Total angular momentum as the conserved generator of rotations in the Dirac equation

**Premises and conventions**

A particle of mass m moves in a static, real potential energy V(r) that depends on the distance r = |x| from the origin and is smooth for r > 0. The potential is external: its source does not recoil, and no radiation field is coupled. The wave function ψ has four components, is normalised by ∫ψ†ψ d³x = 1 and obeys the one-particle Dirac equation iħ ∂ψ/∂t = Hψ with

H = c α·p + βmc² + V(r),  p = −iħ∇.  (1)

Write ψ = (u, v), with an upper two-spinor u and a lower two-spinor v. In the Dirac representation the matrices act as

α_k (u, v) = (σ_k v, σ_k u),  β (u, v) = (u, −v),  Σ_k (u, v) = (σ_k u, σ_k v).  (2)

The Pauli matrices satisfy σ_a σ_b = δ_ab + i ε_abk σ_k. The indices a, b, k run over x, y, z, repeated indices are summed, and ε_xyz = 1. The orbital, spin and total angular momenta are

L = x × p,  S = ħΣ/2,  J = L + S.

Commutators [A, B] = AB − BA are evaluated on smooth spinors in the region r > 0. For an operator Q without explicit time dependence, Ehrenfest's theorem gives d⟨Q⟩/dt = (i/ħ)⟨[H, Q]⟩, and Q is called conserved if [H, Q] = 0. Parity is defined by (Pψ)(x) = βψ(−x).

**Statements**

I. Conservation. The orbital and spin angular momenta obey

[H, L] = −iħc α × p,  [H, S] = +iħc α × p,  (3)

so that [H, J] = 0. A combination μL + νS with constant coefficients is conserved if and only if μ = ν.

II. Generator. Let R be the active, right-handed rotation through the angle θ about the unit vector n. The operator U = exp(−iθ n·J/ħ) rotates the spinor field,

(Uψ)(x) = D ψ(R⁻¹x),  D = exp(−iθ n·Σ/2),  (4)

and it commutes with H.

III. Helicity. The projection of Σ on the momentum obeys

[H, Σ·p] = iħ V′(r) Σ·x/r.  (5)

For V = 0 the helicity Σ·p/|p|, with eigenvalues ±1, is therefore conserved.

IV. Orbital content. A normalisable stationary state with definite parity and with J² = ħ²j(j + 1) contains both orbital quantum numbers l = j − 1/2 and l = j + 1/2, one in u and the other in v. It is not an eigenstate of L².

V. Coulomb field. Let V = −ζħc/r with ζ = Zα_f, where Z is the nuclear charge number and α_f = e²/(4πε₀ħc) is the fine-structure constant. Take 0 < ζ < 1 and require ⟨1/r⟩ to be finite. In the state 1s1/2 the weight of l = 1 is then

w = (1 − γ)/2,  γ = √(1 − ζ²).  (6)

**Proof of I**

The operator L_k = ε_kab x_a p_b acts on the coordinates and commutes with every constant matrix, so the mass term of H contributes nothing to [H, L]. The canonical relation [x_a, p_b] = iħδ_ab gives [α·p, x_a] = −iħα_a, and α·p commutes with p_b. Hence

[α·p, L_k] = ε_kab [α·p, x_a] p_b = −iħ ε_kab α_a p_b = −iħ (α × p)_k.

For the potential, [V, p] = iħ∇V leads to

[V, L] = iħ x × ∇V.

This vanishes because ∇V = V′(r) x/r is parallel to x. Multiplying the kinetic commutator by c gives the first relation in (3).

The matrix Σ_k commutes with V and p, which act alike on all four components, and by (2) it commutes with β. Also by (2), the products α_a Σ_k and Σ_k α_a both interchange u and v, and they multiply them by σ_a σ_k and σ_k σ_a respectively. Since [σ_a, σ_k] = 2i ε_akb σ_b,

[α_a, Σ_k] = 2i ε_akb α_b.  (7)

Contracting with p_a and using the cyclic symmetry ε_akb = ε_kba gives

[α·p, Σ_k] = 2i ε_kba α_b p_a = 2i (α × p)_k.

Multiplication by ħc/2 yields the second relation in (3). The two relations combine to

[H, μL + νS] = −iħc (μ − ν) α × p.

The operator α × p is not zero: the matrices α_k anticommute with one another and square to 1, so the square of its z component is (α_x p_y − α_y p_x)² = p_x² + p_y². The commutator thus vanishes if and only if μ = ν, which proves I. In terms of expectation values,

d⟨L⟩/dt = c⟨α × p⟩ = −d⟨S⟩/dt,

so whatever orbital angular momentum is gained is taken from the spin. This relation holds for V = 0 as well.

**Proof of II**

Take the right-hand side of (4) as the definition of U. The first step is to show that it describes a rotation. The matrix D is unitary because n·Σ is Hermitian, so the density ψ†ψ is carried from R⁻¹x to x as a scalar. Rotations preserve volume, and U is therefore unitary.

For the probability current cψ†αψ, consider the matrices M_a(θ) = D†α_a D. Differentiation and (7) give

dM_a/dθ = (i/2) D†[n·Σ, α_a]D = ε_akb n_k M_b = (n × M)_a.

This is the equation of a vector turning about n. With M(0) = α its solution is D†αD = Rα. The current of Uψ at x is consequently the current of ψ at R⁻¹x, turned by R, as a rotation of a vector field requires.

The second step is to find the generator. To first order in θ, R⁻¹x = x − θ n × x. Using (n × x)·∇ = n·(x × ∇) = (i/ħ) n·L, one obtains

ψ(R⁻¹x) = ψ(x) − (iθ/ħ) n·L ψ(x) + O(θ²),

D = 1 − (iθ/ħ) n·S + O(θ²).

The product is Uψ = ψ − (iθ/ħ) n·J ψ + O(θ²). Thus L displaces the argument, S mixes the components, and their sum generates the whole rotation. Rotations about one axis compose by adding their angles, so dU/dθ = −(i/ħ) n·J U at every θ. With U = 1 at θ = 0 this integrates to U = exp(−iθ n·J/ħ).

Finally, statement I gives

d(U†HU)/dθ = (i/ħ) U†[n·J, H]U = 0,

so U†HU = H. Conversely, this invariance for every n, differentiated at θ = 0, returns [H, J] = 0. Conservation of J and rotational invariance of H are equivalent, and II is proved.

**Proof of III**

The product rule for commutators gives

[H, Σ·p] = [H, Σ]·p + Σ·[H, p] = 2ic (α × p)·p + iħ Σ·∇V.

The triple product vanishes because the components of p commute with one another. Inserting ∇V = V′(r) x/r leaves (5).

For V = 0 the Hamiltonian commutes with Σ·p and with p, hence with |p| and with Σ·p/|p|. The Pauli algebra gives (Σ·p)² = p², so for nonzero momentum the helicity has square 1. Its trace is zero, and both eigenvalues ±1 occur. Since L·p = 0, one also has J·p = S·p: the helicity is the component of the total angular momentum along the momentum, in units of ħ/2.

**Proof of IV**

The operators L and S each obey the angular momentum commutation relations, and they commute with each other. Therefore [J_a, J_b] = iħ ε_abk J_k, and J² and J_z have eigenvalues ħ²j(j + 1) and ħm_j.

Inversion of x reverses p, and β anticommutes with α, so the two signs cancel and P commutes with α·p. It also commutes with β, V(r), L and Σ. Stationary states can thus be chosen as simultaneous eigenstates of H, J², J_z and P.

The operator J does not mix u and v, so each of them has the quantum numbers j and m_j. By the rule for adding a spin 1/2 to an orbital angular momentum, each is built from l = j − 1/2 and l = j + 1/2. These two values have opposite orbital parity (−1)^l. If Pψ = ηψ with η = ±1, the matrix β requires (−1)^l = η in u and (−1)^l = −η in v. Each two-spinor therefore has a single l, and the two values differ. The spectroscopic label of the state names the l of u.

It remains to show that neither part vanishes. By (1) and (2), the equation Hψ = Eψ reads

(E − mc² − V) u = c σ·p v,

(E + mc² − V) v = c σ·p u.  (8)

Suppose v = 0. Then σ·p u = 0, and (σ·p)² = p² implies ∇²u = 0 for r > 0. The radial factor of a harmonic function with definite l is a combination of r^l and r^(−l−1). No nonzero combination of these is square integrable over all space, so u = 0, which contradicts the normalisation. The same argument applies with u and v interchanged, and IV follows.

**Proof of V**

Choose j = 1/2, m_j = +1/2 and η = +1, so that u has l = 0 and v has l = 1. Let ξ be the two-spinor with components (1, 0), and let σ_r = σ·x/r. In polar angles ϑ and φ,

σ_r ξ = (cos ϑ, e^(iφ) sin ϑ).  (9)

Both entries are spherical harmonics with l = 1, up to constant factors. The operator σ_r commutes with L + ħσ/2, because the orbital and spin commutators with σ·x add to iħ ε_kab (σ_a x_b + σ_b x_a) = 0. Hence σ_r ξ has the same j and m_j as ξ. The state takes the form

u = g(r) ξ/√(4π),  v = i f(r) σ_r ξ/√(4π).

Since σ_r² = 1, the normalisation is ∫(g² + f²) r² dr = 1 for real g and f.

The relations σ·∇r = σ_r and (σ·∇)(σ·x) = 3 give

σ·p (g ξ) = −iħ g′ σ_r ξ,

σ·p (f σ_r ξ) = −iħ [r (f/r)′ + 3f/r] ξ = −iħ (f′ + 2f/r) ξ.

With V = −ζħc/r, equations (8) become

(E − mc² + ζħc/r) g = ħc (f′ + 2f/r),

(E + mc² + ζħc/r) f = −ħc g′.  (10)

The state 1s1/2 is the solution without radial nodes. Try

g = N r^(γ−1) e^(−λr),  f = ρg,

with constants N, γ, λ and ρ to be determined. Then g′/g = (γ − 1)/r − λ. After division by g, each equation in (10) contains a term in 1/r and a constant term, which must balance separately. The terms in 1/r give

ζ = ρ(1 + γ),  ρζ = 1 − γ,  (11)

and the constant terms give

mc² − E = ħcρλ,  ρ(mc² + E) = ħcλ.  (12)

Eliminating ρ from (11) yields γ² = 1 − ζ². The mean value ⟨1/r⟩ is proportional to ∫r^(2γ−1) e^(−2λr) dr, which converges at the origin for γ > 0 and diverges otherwise. This selects the positive root, and

ρ = ζ/(1 + γ),  ρ² = (1 − γ)/(1 + γ).

Eliminating λ from (12) gives mc² − E = ρ²(mc² + E). Therefore

E = mc² (1 − ρ²)/(1 + ρ²) = γmc²,  λ = ζmc/ħ.

All four conditions are met, and λ > 0 makes the solution normalisable.

The weight of l = 1 is the squared norm of v. Because f = ρg, the radial integrals cancel:

w = ∫f² r² dr / ∫(g² + f²) r² dr = ρ²/(1 + ρ²) = (1 − γ)/2.

This proves (6). The radial equations do not depend on the direction of ξ, so the same weight holds for m_j = −1/2. The binding energy is mc² − E = 2w mc², and w/ζ² tends to 1/4 as ζ → 0.

The weight also fixes how J_z is shared between orbit and spin. Denote the eigenvalues of L_z and S_z by ħm_l and ħm_s. The first entry of (9) has m_l = 0 and m_s = +1/2, and its squared modulus cos²ϑ averages to 1/3 over the sphere. The second has m_l = 1 and m_s = −1/2, and sin²ϑ averages to 2/3. The upper spinor has m_l = 0, m_s = +1/2 and weight 1 − w. For m_j = +1/2 it follows that

⟨L²⟩ = 2wħ²,  ⟨L_z⟩ = (2w/3) ħ,  ⟨S_z⟩ = (1/2 − 2w/3) ħ.  (13)

**Numerical illustration: the 1s1/2 state of Pb81+**

The ion Pb81+ has one electron and Z = 82. Its nucleus is assumed to be a fixed point charge, and the following numbers belong to this model. With α_f = 1/137.036,

ζ = 0.5984,  γ = 0.8012,  ρ = 0.3322.

The condition ζ < 1 is met. With m the electron mass, the binding energy is 101.6 keV. Equation (6) gives the weight of l = 1 as

w = 0.0994.

For m_j = +1/2 the probability is divided as follows:

- l = 0, m_l = 0, m_s = +1/2: 1 − w = 0.9006
- l = 1, m_l = 0, m_s = +1/2: w/3 = 0.0331
- l = 1, m_l = 1, m_s = −1/2: 2w/3 = 0.0663

By (13), ⟨L²⟩ = 0.199 ħ², ⟨L_z⟩ = 0.0663 ħ and ⟨S_z⟩ = 0.4337 ħ. About a tenth of the probability in this state lies in l = 1, and neither L_z nor S_z has a sharp value. Each of the three parts has m_l + m_s = 1/2, so the conserved generator J_z has the sharp value ħ/2.

The nuclear charge number Z is varied in the figure within the range ζ < 1, for the 1s1/2 state with m_j = +1/2 and a fixed point nucleus; the vertical line marks Z = 82. The weight w follows ζ²/4 for light nuclei, lies increasingly above it for heavy ones and tends to 1/2 as ζ → 1. As Z grows, ⟨L_z⟩ rises by exactly as much as ⟨S_z⟩ falls, so their sum stays at ħ/2.

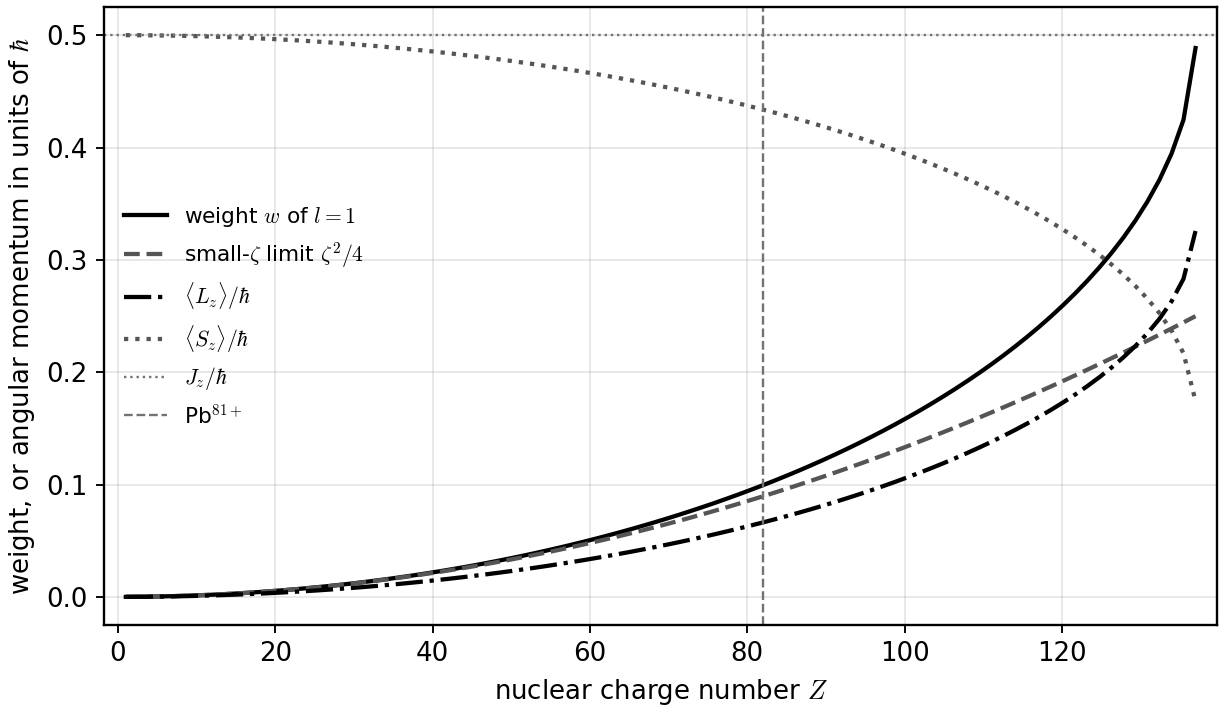

